**Appendix: Four-magnon linewidth of an isotropic ferromagnet**

**1. Model, conventions and result**

An amorphous Fe–B–Si ferromagnet is modelled here as a uniform, isotropic medium with localised moments. Two constants describe it: the spin density s (spin in units of ħ per volume) and the exchange stiffness D, defined by the magnon energy ε_k = Dk². Static disorder, dipolar coupling, anisotropy, applied field and conduction electrons are left out of the model.

The medium is discretised on a simple cubic grid of N cells with spacing a and spin S per cell, so that s = S/a³. The Hamiltonian is

H = −J Σ_⟨ij⟩ S_i·S_j, J > 0,

with each nearest-neighbour bond counted once and all spins along +z in the ground state. For ka ≪ 1 this gives D = JSa². The thermal wavenumber κ is defined by κ² = k_BT/D, and the derivation takes κa ≪ 1 as well. Further notation:

n(x) = 1/(eˣ − 1), n_p = n(p²/κ²), z = k/κ, ℓ = ln(1/z²) = ln(k_BT/Dk²).

The linewidth Γ is the full width at half maximum of the magnon line in energy. It equals ħ/τ, where 1/τ is the decay rate of a small excess in the occupation of mode k.

The result to be derived, to leading order in 1/S, is

Γ ≃ (k_BT)² k⁴ ln²(k_BT/Dk²) / [6(2π)³ s² D] for Dk² ≪ k_BT, (1)

Γ ≃ √π ζ(5/2) (k_BT)^(5/2) k³ / [8(2π)³ s² D^(3/2)] for Dk² ≫ k_BT. (2)

Equation (1) gives Γ/ε_k ∝ k² ln²(k_BT/Dk²), which tends to 0 as k → 0 at fixed temperature.

**2. First derivation: Dyson–Maleev bosons and the golden rule**

*Vertex.* The Dyson–Maleev representation is

S⁺ = √(2S) (b − b†bb/2S), S⁻ = √(2S) b†, S^z = S − b†b.

Inserted into one bond, −J S_i·S_j becomes

−JS² + JS(b_i†b_i + b_j†b_j − b_i†b_j − b_j†b_i) + (J/2) b_i†b_j†(b_i − b_j)².

The quadratic part yields ε_k. The quartic part is the magnon interaction. With b_i = N^(−1/2) Σ_p exp(ip·r_i) b_p, two incoming magnons k and q contribute on a bond δ the factor

(1 − e^(ik·δ))(1 − e^(iq·δ)) ≃ −(k·δ)(q·δ).

The phase of the outgoing pair is 1 to this order. Summing over the three bonds per cell gives −a² k·q. Since Ja² = D/S, the interaction is

V = −(D/2SN) Σ (k₁·k₂) b₃†b₄†b₁b₂, k₁ + k₂ = k₃ + k₄.

For given distinct states, two assignments of the incoming and two of the outgoing magnons contribute. The amplitude for k + q → k₃ + k₄ is therefore

M = −(2D/SN) k·q.

V is not Hermitian, and the reverse amplitude contains k₃·k₄ instead. Momentum conservation gives |k + q|² = |k₃ + k₄|², and energy conservation gives k² + q² = k₃² + k₄². Subtracting the two yields k·q = k₃·k₄, so the product of forward and reverse amplitudes is M².

*Rate.* The occupation of k decreases at a rate proportional to n_k n_q(1 + n₃)(1 + n₄) and increases at a rate proportional to (1 + n_k)(1 + n_q)n₃n₄. Differentiating the net loss with respect to n_k, with the other modes in equilibrium, leaves

B = n_q(1 + n₃ + n₄) − n₃n₄.

The golden rule, with a factor 1/2 because k₃ and k₄ label one pair, then gives

Γ = (4πD²/s²) ∫d³q/(2π)³ ∫d³k₃/(2π)³ (k·q)² B δ(D(k² + q² − k₃² − k₄²)). (3)

*Integral over final states.* Let P = |k + q| and p = |k − q|/2. The final wavevectors are (k + q)/2 ± p′, and the delta function sets |p′| = p. At fixed k and q, k₃² is uniformly distributed between E/2 − Pp and E/2 + Pp, where E = k² + q². Hence

∫d³k₃ δ(…) B = (π/2DP) ∫dk₃² B.

Energy conservation also implies n₃n₄ = n(E/κ²)(1 + n₃ + n₄), so that

B = [n_q − n(E/κ²)](1 + n₃ + n₄).

The remaining integral is elementary:

∫dk₃² (1 + n₃ + n₄) = 2κ²L, L = ln[sinh(y₊/2)/sinh(y₋/2)],

y± = (E ± |k + q||k − q|)/2κ².

With t = q/κ and μ the cosine of the angle between k and q, equation (3) becomes

Γ = Dκ⁸ G(z)/[(2π)³s²], (4)

G(z) = z² ∫₀^∞ dt t⁴ [n(t²) − n(t² + z²)] ∫₋₁¹ dμ μ² L/√(z² + t² + 2ztμ).

*Small z.* Choose X with z² ≪ X ≪ 1, write λ = ln X, and split the integral at t² = X.

For x = t² > X, the difference of occupations becomes z²n(x)[n(x) + 1], the square root becomes t, and y₊ → x, y₋ → z²μ². The angular integrals are ∫μ²dμ = 2/3 and ∫μ² ln(1/μ²)dμ = 4/9. This part contributes to G/z⁴ the amount

(1/3) ∫_X^∞ dx x n(n + 1) [ln(2 sinh(x/2)) + ℓ + 2/3].

Because n′ = −n(n + 1), integration by parts gives, for X → 0,

∫_X^∞ x n(n + 1) dx = 1 − λ,

∫_X^∞ x n(n + 1) ln(2 sinh(x/2)) dx = 1 − λ²/2.

For t² < X, each occupation takes its classical form n(x) ≃ 1/x. With r = t/z the contribution is

∫₀^(√X/z) dr [r²/(1 + r²)] ∫₋₁¹ dμ μ² ln(y₊/y₋)/√(1 + r² + 2rμ).

At large r the integrand approaches (2/3)(2 ln r + 2/3)/r. The integral is therefore (ℓ + λ)²/6 + 2(ℓ + λ)/9 plus a constant. In the sum of both parts every term in λ cancels:

G/z⁴ = ℓ²/6 + 5ℓ/9 + c₀, z → 0. (5)

Evaluating the double integral at z = 0.0001 and subtracting the two logarithmic terms gives c₀ = 0.73. The first term of (5), inserted in (4), is equation (1).

*Large z.* The factor n(t²) restricts t to values of order one. Then n(t² + z²) → 0, the square root tends to z, and y₊ → z² while y₋ → t²μ². Thus L grows as z²/2, and

G → (z³/3) ∫₀^∞ dt t⁴ n(t²) = √π ζ(5/2) z³/8,

which with (4) is equation (2).

At small z the values of G/z⁴ lie on the three-term form (5), and at the largest z shown they come close to the limiting law (2), while (5) has turned upward. The points are the double integral in (4), which depends on z alone, and the lines are the two limiting forms, with c₀ fixed by the point at z = 0.0001.

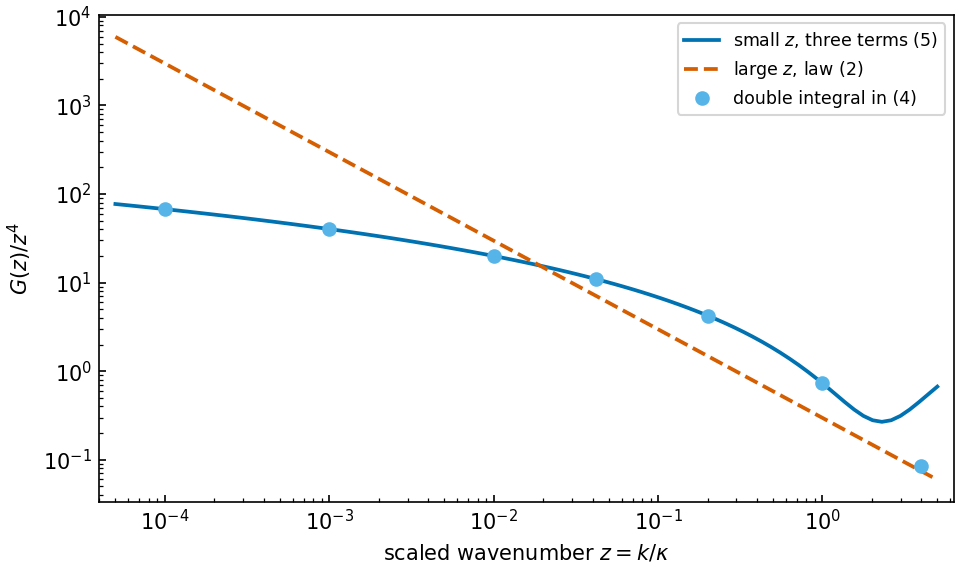

**3. Second derivation: correlations of the residual torque**

*Equation of motion.* This route starts from the spin commutators. For neighbouring sites j of i,

[S_i⁺, H] = J Σ_j (S_i⁺S_j^z − S_i^zS_j⁺).

Define S_k⁺ = Σ_i exp(−ik·r_i) S_i⁺, S_k⁻ = (S_k⁺)†, and the spin deviation m_i = S − S_i^z. The part proportional to S gives ε_kS_k⁺. The rest is a residual torque R_k:

[S_k⁺, H] = ε_kS_k⁺ + R_k,

R_k = J Σ_i Σ_δ e^(−ik·r_i) (1 − e^(−ik·δ)) m_i S⁺_(i+δ),

where δ runs over the six neighbours. R_k vanishes at k = 0, as conservation of total spin requires.

To leading order in 1/S, m_i = b_i†b_i and S_i⁺ = √(2S) b_i. Then

R_k = √(2S) J N^(−1/2) Σ W(k₄) b_q†b₃b₄, q = k₃ + k₄ − k,

W(k₄) = Σ_δ (1 − e^(−ik·δ)) e^(ik₄·δ) ≃ a²(k² − 2k·k₄).

Since b₃ and b₄ commute, W may be averaged over the exchange of k₃ and k₄:

a²[k² − k·(k₃ + k₄)] = −a² k·q.

The factor k·q thus follows without the quartic boson Hamiltonian. Contracting b_q† with b₃ or b₄ produces a sum over k·q n_q, which is zero by inversion symmetry, so R_k has no one-magnon part at this order.

*Linewidth.* Let ⟨⟨A; B⟩⟩ be the retarded commutator function at energy E. Its equation of motion, applied first to the left operator and then to the right one, gives

(E − ε_k)⟨⟨S_k⁺; S_k⁻⟩⟩ = C + ⟨⟨R_k; S_k⁻⟩⟩,

(E − ε_k)⟨⟨R_k; S_k⁻⟩⟩ = ⟨[R_k, S_k⁻]⟩ + ⟨⟨R_k; R_k†⟩⟩,

with C = ⟨[S_k⁺, S_k⁻]⟩ ≃ 2NS. Comparison with the expansion of C/(E − ε_k − Σ) to first order in the self-energy Σ yields

Γ = −2 Im Σ = −(1/NS) Im⟨⟨R_k; R_k†⟩⟩ at E = ε_k.

For free magnons the thermal average of the commutator of b_q†b₃b₄ with its adjoint is n_q(1 + n₃)(1 + n₄) − (1 + n_q)n₃n₄. On the energy shell, detailed balance turns this into

B = (1 − e^(−z²)) n_q(1 + n₃)(1 + n₄).

The squared coefficient in R_k is 2D²(k·q)²/(SN). Each pair occurs twice in the sum over k₃ and k₄, which doubles the weight per ordered term. Hence

Γ = (4πD²/s²)(1 − e^(−z²)) ∫d³k₃/(2π)³ ∫d³k₄/(2π)³ (k·q)² n_q(1 + n₃)(1 + n₄) δ(2D(k − k₃)·(k − k₄)). (6)

The argument of the delta function is the energy difference after q has been eliminated.

*Small z by ordering of scales.* The double logarithm comes from k ≪ k₃ ≪ k₄ ≪ κ and from the same region with k₃ and k₄ exchanged. There

- q ≃ k₄, so the vertex is k·k₄;
- the delta function becomes δ(2Dk₃·k₄);
- the thermal factors become κ⁶/(k₃²k₄⁴), and 1 − e^(−z²) becomes k²/κ².

The two integrals are

∫d³k₃ δ(2Dk₃·k₄)/k₃² = (π/Dk₄) ∫dk₃/k₃,

∫d³k₄ (k·k₄)²/k₄⁵ = (4πk²/3) ∫dk₄/k₄.

The ordered logarithmic integral from k to κ equals ½ln²(κ/k) = ℓ²/8, and the exchanged region doubles it to ℓ²/4. Where two neighbouring scales are comparable, one logarithm is lost, so such regions do not alter the coefficient of ℓ². Collecting factors,

Γ ≃ (4πD²/s²) k²κ⁴ (2π)⁻⁶ (π/D)(4πk²/3)(ℓ²/4) = Dκ⁴k⁴ℓ²/[6(2π)³s²],

which is equation (1).

*Large z by momentum transfer.* Now 1 − e^(−z²) → 1, and q is a thermal wavevector with q ≪ k. The fraction of the energy shell on which k₃ or k₄ is thermal vanishes as κ²/k², so 1 + n₃ and 1 + n₄ are replaced by 1. At fixed q, let u = k − k₃ and K = k − q. The energy condition is u·K = u², a sphere through the origin, and

∫d³u δ(2D(u·K − u²)) = 2π ∫₀¹ dμ Kμ/2D = πK/2D ≃ πk/2D,

where μ is the cosine of the angle between u and K. Therefore

Γ ≃ (Dk/4πs²) ∫d³q/(2π)³ (k·q)² n_q.

The angular average of (k·q)² is k²q²/3, and

∫d³q/(2π)³ q² n_q = 3√π ζ(5/2) κ⁵/[8·2π²].

The product is equation (2).

**4. What each route assumes**

Both routes assume isotropic nearest-neighbour exchange, ka ≪ 1 and κa ≪ 1, leading order in 1/S, and a bath of free magnons in equilibrium.

The first route further assumes that

- the boson space may be used without projecting out states with more than 2S bosons in a cell;
- scattering is treated in Born approximation;
- occupations obey a rate equation, with no phase correlation between successive collisions.

Its asymptotic evaluation supplies the single logarithm in (5), and the numerical evaluation of the double integral supplies the constant c₀.

The second route further assumes that

- the self-energy may be read off from the first term of its expansion and taken at E = ε_k;
- the torque correlation factorises into free-magnon averages;
- C may be replaced by its ground-state value.

It needs no quartic boson interaction, and its vertex vanishes at k = 0 through spin conservation. Its ordering of scales fixes the coefficient of ℓ² and leaves the terms of lower order in ℓ undetermined.

**5. Numbers for the model alloy**

The assumed parameters are D = 1.2 meV nm², s = 70 nm⁻³ and S = 1 per cell, which give a = 0.243 nm. In both cases below ka and κa are less than one half.

*Thermal side.* At T = 20 K and k = 0.05 nm⁻¹, z² = 0.00174. The double integral in (4) gives Γ = 1.40 × 10⁻¹³ eV and Γ/ε_k = 4.66 × 10⁻⁸. Equation (5) with all three terms gives 1.40 × 10⁻¹³ eV, and its ℓ² term alone gives 8.56 × 10⁻¹⁴ eV. At this wavenumber the single logarithm is thus part of the numerical answer.

*Short-wave side.* At T = 2 K and k = 1.5 nm⁻¹, z² = 15.7. The double integral gives Γ = 8.76 × 10⁻¹² eV and Γ/ε_k = 3.24 × 10⁻⁹, while the limiting law (2) gives Γ = 7.74 × 10⁻¹² eV.